\section*{Premises and conventions}

I consider an atom of mass $M$ with two ground states $|1\rangle$, $|2\rangle$ and one excited state $|e\rangle$, of internal energies $0$, $\hbar\omega_{21}$ and $\hbar\omega_{e1}$. Two classical plane waves, labelled $j=1,2$, have frequencies $\omega_j$, wave vectors $\mathbf k_j$ and phases $\phi_j$. I want the two-level Hamiltonian that governs the ground states when both waves are far from optical resonance, and the probability that the atom emits a photon while a pulse carries it from $|1\rangle$ to $|2\rangle$. Frequencies and detunings are angular throughout. Three premises define the system; two more, on the size of the detuning and the shape of the pulse, follow once the equations of motion are written.

(P1) Wave $j$ couples $|j\rangle$ to $|e\rangle$ and drives no other transition. In the dipole and rotating-wave approximations the interaction is
\begin{equation}
V=\frac{\hbar}{2}\sum_{j=1,2}\Omega_j(t)\,
e^{i(\mathbf k_j\cdot\mathbf r-\omega_jt+\phi_j)}\,|e\rangle\langle j|+\text{h.c.}
\label{eq:V}
\end{equation}
The Rabi frequencies $\Omega_j$ are real and non-negative, and they vanish outside the pulse $0\le t\le T$. With this convention a single resonant wave of constant amplitude would, without decay, give an excited population $\sin^2(\Omega_jt/2)$. At fixed beam geometry $\Omega_j^2$ is proportional to the power in beam $j$.

(P2) Spontaneous emission is Markovian and is described by a Lindblad master equation. The population of $|e\rangle$ decays at the total rate $\Gamma$, so its amplitude decays at $\Gamma/2$. The ground states neither decay nor dephase.

(P3) The atom starts with no excited amplitude, and no force other than that of the light acts on it during the pulse. I treat one momentum $\mathbf p$ of state $|1\rangle$ at a time.

\section*{Three amplitudes and the meaning of scattering}

The factor $e^{i\mathbf k_j\cdot\mathbf r}$ in Eq.~\eqref{eq:V} raises the momentum by $\hbar\mathbf k_j$, and its conjugate lowers it by the same amount. The interaction therefore connects the closed family of states $|1,\mathbf p\rangle$, $|e,\mathbf p+\hbar\mathbf k_1\rangle$ and $|2,\mathbf p+\hbar\mathbf K\rangle$, where $\mathbf K=\mathbf k_1-\mathbf k_2$. I call their energies, kinetic part included, $E_1$, $E_e$ and $E_2$, and drop the momentum labels. The one-photon detuning $\Delta$ and the two-photon detuning $\delta$ are
\begin{align}
\Delta&=\omega_1-\frac{E_e-E_1}{\hbar}
=\omega_1-\omega_{e1}-\frac{\mathbf k_1\cdot\mathbf p}{M}-\frac{\hbar k_1^2}{2M},
\label{eq:Delta}\\
\delta&=\omega_1-\omega_2-\frac{E_2-E_1}{\hbar}
=\omega_1-\omega_2-\omega_{21}-\frac{\mathbf K\cdot\mathbf p}{M}-\frac{\hbar K^2}{2M}.
\label{eq:delta}
\end{align}
Positive $\Delta$ thus means light tuned above the optical resonance. The last two terms of Eq.~\eqref{eq:delta} are the Doppler shift and the recoil shift of the two-photon transition.

To include decay I write the master equation of (P2), with $H$ the sum of the free Hamiltonian and $V$, as
\begin{equation}
\dot\rho=-\frac{i}{\hbar}\left(H_c\rho-\rho H_c^\dagger\right)+\sum_nL_n\rho L_n^\dagger,
\qquad H_c=H-\frac{i\hbar\Gamma}{2}|e\rangle\langle e|.
\label{eq:master}
\end{equation}
The jump operators $L_n$ cover all final states and emission directions and satisfy $\sum_nL_n^\dagger L_n=\Gamma|e\rangle\langle e|$. Iterating Eq.~\eqref{eq:master} in the jump term sorts $\rho$ by the number of emitted photons. The term without emission is $|\psi\rangle\langle\psi|$, where $|\psi\rangle$ evolves under $H_c$, and its trace is the probability that no photon has been emitted.

I remove the optical phases by writing
\begin{equation}
|\psi\rangle=e^{-iE_1t/\hbar}\Big[c_1|1\rangle
+c_e\,e^{-i(\omega_1t-\phi_1)}|e\rangle
+c_2\,e^{-i[(\omega_1-\omega_2)t-\phi_1+\phi_2]}|2\rangle\Big].
\label{eq:frame}
\end{equation}
An atom transferred to $|2\rangle$ thus carries the phase difference $\phi_1-\phi_2$ of the two waves. Inserting Eq.~\eqref{eq:frame} into $i\hbar\,\partial_t|\psi\rangle=H_c|\psi\rangle$, I find that the exponentials cancel in each component and leave
\begin{align}
i\dot c_1&=\tfrac12\Omega_1c_e,\label{eq:c1}\\
i\dot c_2&=-\delta\,c_2+\tfrac12\Omega_2c_e,\label{eq:c2}\\
i\dot c_e&=-Dc_e+s,\label{eq:ce}
\end{align}
with the complex detuning and the source
\begin{equation}
D=\Delta+\frac{i\Gamma}{2},\qquad s=\tfrac12\left(\Omega_1c_1+\Omega_2c_2\right).
\label{eq:Ds}
\end{equation}
If the frequency of wave 2 is swept, $\omega_2t$ is replaced by $\int\omega_2\,dt$, and the same equations hold with a time-dependent $\delta$.

For the norm $N=|c_1|^2+|c_2|^2+|c_e|^2$ the coupling terms cancel in pairs, giving $\dot N=-\Gamma|c_e|^2$. After the pulse $|c_1|$ and $|c_2|$ stay constant while any remaining $c_e$ decays. The probability of at least one spontaneous emission, which I call the scattering probability, is therefore
\begin{equation}
P_{\rm sc}=\Gamma\int_0^\infty|c_e|^2\,dt=1-|c_1(T)|^2-|c_2(T)|^2.
\label{eq:Pdef}
\end{equation}
This definition counts an emission whatever state it leaves the atom in, so the branching ratios do not enter.

\section*{Eliminating the excited state}

I now add the two remaining premises.

(P4) The one-photon detuning is large: $|\Delta|\gg\Omega_1,\Omega_2,\Gamma,|\delta|$.

(P5) The envelopes $\Omega_j(t)$ rise smoothly from zero and return smoothly to zero, their derivatives vanishing at both ends. They and $\delta$ vary on a time scale $\tau$ with $|\Delta|\tau\gg1$.

Equation~\eqref{eq:ce} is linear in $c_e$. With $c_e(0)=0$ from (P3), the integrating factor $e^{-iDt}$ gives
\begin{equation}
c_e(t)=J[s]\equiv-i\int_0^te^{iD(t-t')}s(t')\,dt'.
\label{eq:J}
\end{equation}
The kernel oscillates at $\Delta$ and decays at $\Gamma/2$. I integrate by parts, integrating the kernel and differentiating the source:
\begin{equation}
J[s]=\frac{s(t)-e^{iDt}s(0)}{D}-\frac{i}{D}\,J[\dot s].
\label{eq:parts}
\end{equation}
By (P5) the source and its derivatives vanish at $t=0$, so the terms containing $e^{iDt}$ drop out. Applying Eq.~\eqref{eq:parts} repeatedly then generates the asymptotic expansion
\begin{equation}
c_e=\frac{s}{D}-\frac{i\dot s}{D^2}-\frac{\ddot s}{D^3}+\dots
\label{eq:series}
\end{equation}
If $s$ changes at a characteristic rate $\kappa$, successive terms fall by a factor of order $\kappa/|D|$. Adiabatic elimination consists in keeping the first term,
\begin{equation}
c_e\simeq\frac{\Omega_1c_1+\Omega_2c_2}{2D}.
\label{eq:elim}
\end{equation}

I still have to show that $\kappa$ is small, because $s$ contains the unknown amplitudes. With Eq.~\eqref{eq:elim} in Eqs.~\eqref{eq:c1} and \eqref{eq:c2}, the ground amplitudes change at rates no greater than $|\delta|+(\Omega_1^2+\Omega_2^2)/(4|D|)$. The envelopes contribute a rate $1/\tau$. Since $|D|\ge|\Delta|$,
\begin{equation}
\frac{\kappa}{|D|}\lesssim\frac{1}{|\Delta|\tau}+\frac{|\delta|}{|\Delta|}
+\frac{\Omega_1^2+\Omega_2^2}{4\Delta^2}\ll1,
\label{eq:small}
\end{equation}
where the last inequality follows from (P4) and (P5). The truncation is thus self-consistent. By the Cauchy--Schwarz inequality applied to Eq.~\eqref{eq:elim}, the last term of the sum in Eq.~\eqref{eq:small} also bounds the excited population.

\section*{The effective two-level system}

Substituting Eq.~\eqref{eq:elim} into Eqs.~\eqref{eq:c1} and \eqref{eq:c2} gives $i\hbar\,\dot{\mathbf c}=H_{\rm eff}\mathbf c$ for the column $\mathbf c=(c_1,c_2)^{\mathsf T}$, with
\begin{equation}
\frac{H_{\rm eff}}{\hbar}=\frac{1}{4D}
\begin{pmatrix}\Omega_1^2&\Omega_1\Omega_2\\ \Omega_1\Omega_2&\Omega_2^2\end{pmatrix}
-\begin{pmatrix}0&0\\0&\delta\end{pmatrix}.
\label{eq:Heff}
\end{equation}
I separate the coherent evolution from the loss by means of
\begin{equation}
\frac{1}{4D}=\frac{\Delta-i\Gamma/2}{4\Delta^2+\Gamma^2}.
\label{eq:split}
\end{equation}
The real part yields the Hermitian Hamiltonian
\begin{equation}
\frac{H_R}{\hbar}=
\begin{pmatrix}S_1&\Omega_{\rm eff}/2\\ \Omega_{\rm eff}/2&S_2-\delta\end{pmatrix},
\label{eq:HR}
\end{equation}
in which I define $\Omega_{\rm eff}$ with the same factor $1/2$ as in Eq.~\eqref{eq:V}. Comparing entries, I read off the Raman coupling and the light shifts:
\begin{equation}
\Omega_{\rm eff}=\frac{2\Omega_1\Omega_2\Delta}{4\Delta^2+\Gamma^2}\simeq\frac{\Omega_1\Omega_2}{2\Delta},
\qquad
S_j=\frac{\Omega_j^2\Delta}{4\Delta^2+\Gamma^2}\simeq\frac{\Omega_j^2}{4\Delta}.
\label{eq:result}
\end{equation}
The short forms differ from the full ones by the factor $1+\epsilon^2$, where
\begin{equation}
\epsilon=\frac{\Gamma}{2|\Delta|}
\label{eq:eps}
\end{equation}
is small by (P4). Both the coupling and the shifts have the sign $\sigma$ of $\Delta$, so light tuned below resonance lowers the ground levels.

The imaginary part of Eq.~\eqref{eq:split} makes the norm of $\mathbf c$ decrease at the rate
\begin{equation}
R=-\frac{d}{dt}\left(|c_1|^2+|c_2|^2\right)
=\frac{\Gamma\,|\Omega_1c_1+\Omega_2c_2|^2}{4\Delta^2+\Gamma^2}.
\label{eq:R}
\end{equation}
This equals $\Gamma|c_e|^2$ evaluated with Eq.~\eqref{eq:elim}, in agreement with Eq.~\eqref{eq:Pdef}. The two excitation amplitudes add before they are squared, so the scattering rate depends on the relative phase of $c_1$ and $c_2$.

To solve the coherent problem I introduce the detuning from the light-shifted resonance, $\delta'=\delta+S_1-S_2$. In terms of the Pauli matrices $X$ and $Z$,
\begin{equation}
\frac{H_R}{\hbar}=\left(S_1-\frac{\delta'}{2}\right)\mathbf 1
+\frac12\left(\delta'Z+\Omega_{\rm eff}X\right).
\label{eq:pauli}
\end{equation}
The multiple of the unit matrix contributes a common phase. The square of $\delta'Z+\Omega_{\rm eff}X$ is $W^2\mathbf 1$, with $W^2=\Omega_{\rm eff}^2+\delta'^2$. For constant parameters the propagator is therefore $\cos(Wt/2)\,\mathbf 1-i\sin(Wt/2)(\delta'Z+\Omega_{\rm eff}X)/W$, up to that phase. Without loss, an atom starting in $|1\rangle$ has
\begin{equation}
|c_2(t)|^2=\frac{\Omega_{\rm eff}^2}{W^2}\sin^2\frac{Wt}{2}.
\label{eq:rabi}
\end{equation}
Complete transfer requires $\delta'=0$, that is $\delta=S_2-S_1$, and it first occurs at
\begin{equation}
t_\pi=\frac{\pi}{|\Omega_{\rm eff}|}\simeq\frac{2\pi|\Delta|}{\Omega_1\Omega_2}.
\label{eq:tpi}
\end{equation}
For equal Rabi frequencies the two light shifts are equal, and the resonance lies at $\delta=0$ at any power.

\section*{Scattering during a resonant pulse}

I give both beams the same envelope, so that the ratio $r=\Omega_1/\Omega_2$ is constant, and I keep $\delta'=0$ throughout the pulse. The traceless part of Eq.~\eqref{eq:pauli} is then proportional to $X$ at all times and commutes with itself at different times. For an atom starting in $|1\rangle$ the lossless solution is, up to a common phase,
\begin{equation}
c_1=\cos\frac{\theta}{2},\qquad c_2=-i\sigma\sin\frac{\theta}{2},\qquad
\theta(t)=\int_0^t|\Omega_{\rm eff}|\,dt'.
\label{eq:area}
\end{equation}
The pulse area is $\Theta=\theta(T)$, and a $\pi$ pulse has $\Theta=\pi$.

The rate in Eq.~\eqref{eq:R} already contains one factor of $\Gamma$, and by the Cauchy--Schwarz inequality it is at most $\epsilon(r+1/r)|\Omega_{\rm eff}|$ for any normalized state. To obtain $P_{\rm sc}$ to first order in the loss I may therefore insert the lossless amplitudes, on the condition that the time integral of this bound is small, $\epsilon\Theta(r+1/r)\ll1$. The two amplitudes in Eq.~\eqref{eq:area} are in quadrature, so the cross term vanishes:
\begin{equation}
R=\frac{\Gamma}{4\Delta^2+\Gamma^2}
\left(\Omega_1^2\cos^2\frac{\theta}{2}+\Omega_2^2\sin^2\frac{\theta}{2}\right).
\label{eq:Rtheta}
\end{equation}
Next I change the integration variable from time to area, $dt=d\theta/|\Omega_{\rm eff}|$. Dividing Eq.~\eqref{eq:Rtheta} by the full form of $|\Omega_{\rm eff}|$ in Eq.~\eqref{eq:result} removes both the envelope and the denominator $4\Delta^2+\Gamma^2$, and leaves
\begin{align}
P_{\rm sc}&=\epsilon\int_0^\Theta\left(r\cos^2\frac{\theta}{2}+\frac1r\sin^2\frac{\theta}{2}\right)d\theta\nonumber\\
&=\frac{\epsilon}{2}\left[\left(r+\frac1r\right)\Theta+\left(r-\frac1r\right)\sin\Theta\right].
\label{eq:PTheta}
\end{align}
For a $\pi$ pulse the sine vanishes, and
\begin{equation}
P_{\rm sc}=\frac{\pi\Gamma}{4|\Delta|}\left(\frac{\Omega_1}{\Omega_2}+\frac{\Omega_2}{\Omega_1}\right).
\label{eq:Pr}
\end{equation}
Because $r+1/r=2+(\sqrt r-1/\sqrt r)^2$, this probability is smallest for equal Rabi frequencies, where
\begin{equation}
\boxed{P_{\rm sc}=\frac{\pi\Gamma}{2|\Delta|}}
\label{eq:main}
\end{equation}
Equation~\eqref{eq:main} holds under (P1) to (P5), for a resonant $\pi$ pulse with $\Omega_1=\Omega_2$ acting on $|1\rangle$, to first order in $\Gamma/|\Delta|$. It contains neither the power nor the pulse shape: the scattering rate and the Raman coupling are both proportional to the power, so a stronger pulse scatters faster and ends sooner in the same proportion.

The power enters when I prescribe the duration as well. For a flat-topped pulse with $\Omega_1=\Omega_2=\Omega$ and edges short compared with $t_\pi$, eliminating $|\Delta|$ between Eqs.~\eqref{eq:tpi} and \eqref{eq:main} gives
\begin{equation}
\Omega^2=\frac{\pi^2\Gamma}{P_{\rm sc}\,t_\pi}.
\label{eq:power}
\end{equation}
To lower the scattering probability by some factor at fixed duration, I must raise both the detuning and the power by that factor.

\section*{Equal Rabi frequencies: bright and dark amplitudes}

For $\Omega_1=\Omega_2=\Omega$ and $\delta=0$ I can go beyond first order in the loss. I define $c_\pm=(c_1\pm c_2)/\sqrt2$ and $g=\Omega/\sqrt2$. The sum and the difference of Eqs.~\eqref{eq:c1} and \eqref{eq:c2}, together with Eq.~\eqref{eq:ce}, become
\begin{equation}
\dot c_-=0,\qquad i\dot c_+=g\,c_e,\qquad i\dot c_e=-Dc_e+g\,c_+.
\label{eq:bright}
\end{equation}
No elimination has been used here. The dark amplitude $c_-$ is decoupled from the light, and the bright amplitude $c_+$ forms a two-level system with $c_e$.

Inserting $c_e\simeq gc_+/D$ gives $i\dot c_+=(g^2/D)c_+$. Equations~\eqref{eq:split} and \eqref{eq:result} show that $g^2/D=|\Omega_{\rm eff}|(\sigma-i\epsilon)$, so
\begin{equation}
c_+(T)=c_+(0)\,e^{-i\sigma\Theta}e^{-\epsilon\Theta},\qquad
P_{\rm sc}=|c_+(0)|^2\left(1-e^{-2\epsilon\Theta}\right).
\label{eq:cplus}
\end{equation}
A $\pi$ pulse thus reverses the sign of the bright amplitude relative to the dark one, and attenuates it. To first order its scattering probability ranges from zero for the dark superposition to $\pi\Gamma/|\Delta|$ for the bright one.

The state $|1\rangle$ has $c_+(0)=c_-(0)=1/\sqrt2$. For $\Theta=\pi$ I obtain
\begin{equation}
P_{\rm sc}=\tfrac12\left(1-e^{-2\pi\epsilon}\right)=\pi\epsilon-(\pi\epsilon)^2+\dots,
\label{eq:resum}
\end{equation}
whose leading term reproduces Eq.~\eqref{eq:main}. Transforming back with $c_{1,2}=(c_+\pm c_-)/\sqrt2$ gives
\begin{equation}
|c_2(T)|^2=\tfrac14\left(1+e^{-\pi\epsilon}\right)^2,\qquad
|c_1(T)|^2=\tfrac14\left(1-e^{-\pi\epsilon}\right)^2.
\label{eq:transfer}
\end{equation}
The probability of staying in $|1\rangle$ without emission begins at $(\pi\epsilon)^2/4$. To first order, then, the whole error $1-|c_2(T)|^2$ of the coherent transfer is the scattering probability $\pi\epsilon$.

\section*{Rectangular pulses}

A rectangular pulse violates (P5), and the term $e^{iDt}s(0)/D$ in Eq.~\eqref{eq:parts} survives. To find its effect I solve Eq.~\eqref{eq:bright} for constant $g$ without elimination. Solutions proportional to $e^{-i\mu t}$ require $\mu^2+D\mu-g^2=0$, which has a slow and a fast root,
\begin{equation}
\mu_s=\frac D2\left(\sqrt{1+\frac{4g^2}{D^2}}-1\right)=\frac{g^2}{D}-\frac{g^4}{D^3}+\dots,
\qquad \mu_f=-D-\mu_s.
\label{eq:roots}
\end{equation}
The square root is the principal one, and the leading term of $\mu_s$ is the result of the elimination. The condition $c_e(0)=0$ means $\dot c_+(0)=0$, which fixes the weights of the two modes:
\begin{equation}
\frac{c_+(t)}{c_+(0)}=(1-\eta)\,e^{-i\mu_st}+\eta\,e^{-i\mu_ft},\qquad
\eta=\frac{\mu_s}{\mu_s-\mu_f}\simeq\frac{\Omega^2}{2\Delta^2}.
\label{eq:modes}
\end{equation}
For an atom starting in $|1\rangle$ and $T=t_\pi$, Eq.~\eqref{eq:Pdef} becomes
\begin{equation}
P_{\rm rect}=\tfrac12\left[1-\left|(1-\eta)\,e^{-i\mu_st_\pi}+\eta\,e^{-i\mu_ft_\pi}\right|^2\right].
\label{eq:rect}
\end{equation}

I expand the squared modulus to first order in $\epsilon$ and $\eta$. The slow mode contributes $1-2\pi\epsilon-2\eta$, and the square of the fast mode is of second order. Since the imaginary parts of the two roots add to $-\Gamma/2$, the cross term is $2\eta\,e^{-\Gamma t_\pi/2}\cos\Phi t_\pi$, with $\Phi=\operatorname{Re}(\mu_s-\mu_f)$. Equation~\eqref{eq:tpi} gives $\eta/(\pi\epsilon)\simeq2/(\Gamma t_\pi)$, and hence
\begin{equation}
P_{\rm rect}\simeq\frac{\pi\Gamma}{2|\Delta|}
\left[1+\frac{2}{\Gamma t_\pi}\left(1-e^{-\Gamma t_\pi/2}\cos\Phi t_\pi\right)\right].
\label{eq:edge}
\end{equation}
The abrupt edges add a term that depends on the power through $t_\pi$. The factor in round brackets lies between 0 and 2, so the relative addition is at most $4/(\Gamma t_\pi)$. For rectangular pulses the condition $\Gamma t_\pi\gg1$ therefore takes the place of (P5) as a sufficient condition for Eq.~\eqref{eq:main}.

\section*{Numerical illustration: a Raman pulse in an atom interferometer}

I take a three-level model of the clock-state $\pi$ pulse in a $^{87}$Rb interferometer, with $|1\rangle$ and $|2\rangle$ standing for the two clock states and a given mass $M=87$~amu. The optical parameters are assumed round values: $\Gamma/2\pi=6$~MHz, $\Delta/2\pi=1$~GHz, and counter-propagating beams with $K=4\pi/\lambda$ and $\lambda=800$~nm. The results below belong to this model, in which (P1) holds by definition. For an atom initially at rest and equal Rabi frequencies, Eq.~\eqref{eq:delta} places the resonance at $(\omega_1-\omega_2-\omega_{21})/2\pi=14.3$~kHz, the recoil shift.

I compare two assumed drive strengths, $\Omega/2\pi=10$~MHz and $40$~MHz, which differ in power by a factor of 16. In the table the coupling and the shift refer to the plateau of the pulse, and $t_\pi$ is the duration of the rectangular pulse.

\begin{center}
\begin{tabular}{lcc}
\hline
 & weaker drive & stronger drive\\
\hline
$\Omega_{\rm eff}/2\pi$ in kHz, Eq.~\eqref{eq:result} & 50.0 & 800\\
$S_1/2\pi=S_2/2\pi$ in kHz, Eq.~\eqref{eq:result} & 25.0 & 400\\
$t_\pi$ in $\mu$s, Eq.~\eqref{eq:tpi} & 10.0 & 0.625\\
$\Gamma t_\pi$ & 377 & 23.6\\
$P_{\rm sc}$ in \%, first order, Eq.~\eqref{eq:main} & 0.942 & 0.942\\
$P_{\rm sc}$ in \%, smooth pulse, Eq.~\eqref{eq:resum} & 0.934 & 0.934\\
$P_{\rm rect}$ in \%, Eq.~\eqref{eq:rect} & 0.938 & 1.010\\
\hline
\end{tabular}
\end{center}

With smooth edges the scattering probability is the same at both powers, and Eq.~\eqref{eq:transfer} gives a transfer without emission of 99.06\%. With abrupt edges the scattering probability rises above the smooth-pulse value by a relative amount of 0.51\% for the weaker drive and 8.1\% for the stronger one. These increases are close to the values of $2/(\Gamma t_\pi)$ from Eq.~\eqref{eq:edge}, which are 0.53\% and 8.5\%.

The scattering probability of a smooth $\pi$ pulse stays at 0.934\% as the drive increases, whereas abrupt edges add a term that grows nearly as $\Omega^2$. The figure shows Eqs.~\eqref{eq:resum} and \eqref{eq:rect} against the common Rabi frequency at fixed $\Delta/2\pi=1$~GHz and $\Gamma/2\pi=6$~MHz, with the duration adjusted to keep $\Theta=\pi$. The first-order forms, Eqs.~\eqref{eq:main} and \eqref{eq:edge}, follow these curves and lie slightly above them.

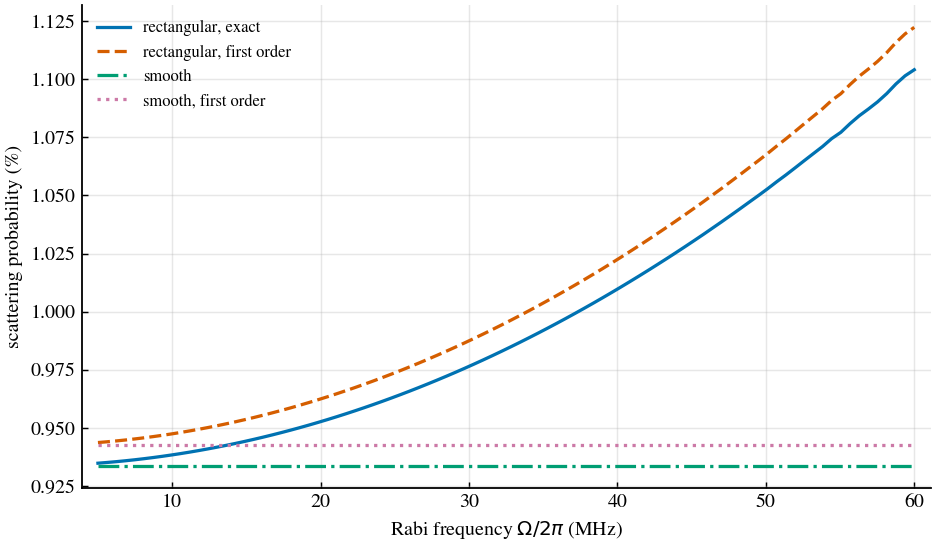

Finally I ask for a scattering probability of 0.1\% at the duration of the weaker pulse. Equation~\eqref{eq:main} then requires $|\Delta|/2\pi=9.42$~GHz, and Eq.~\eqref{eq:power} requires $\Omega/2\pi=30.7$~MHz, which is 9.42 times the power of the weaker drive in each beam.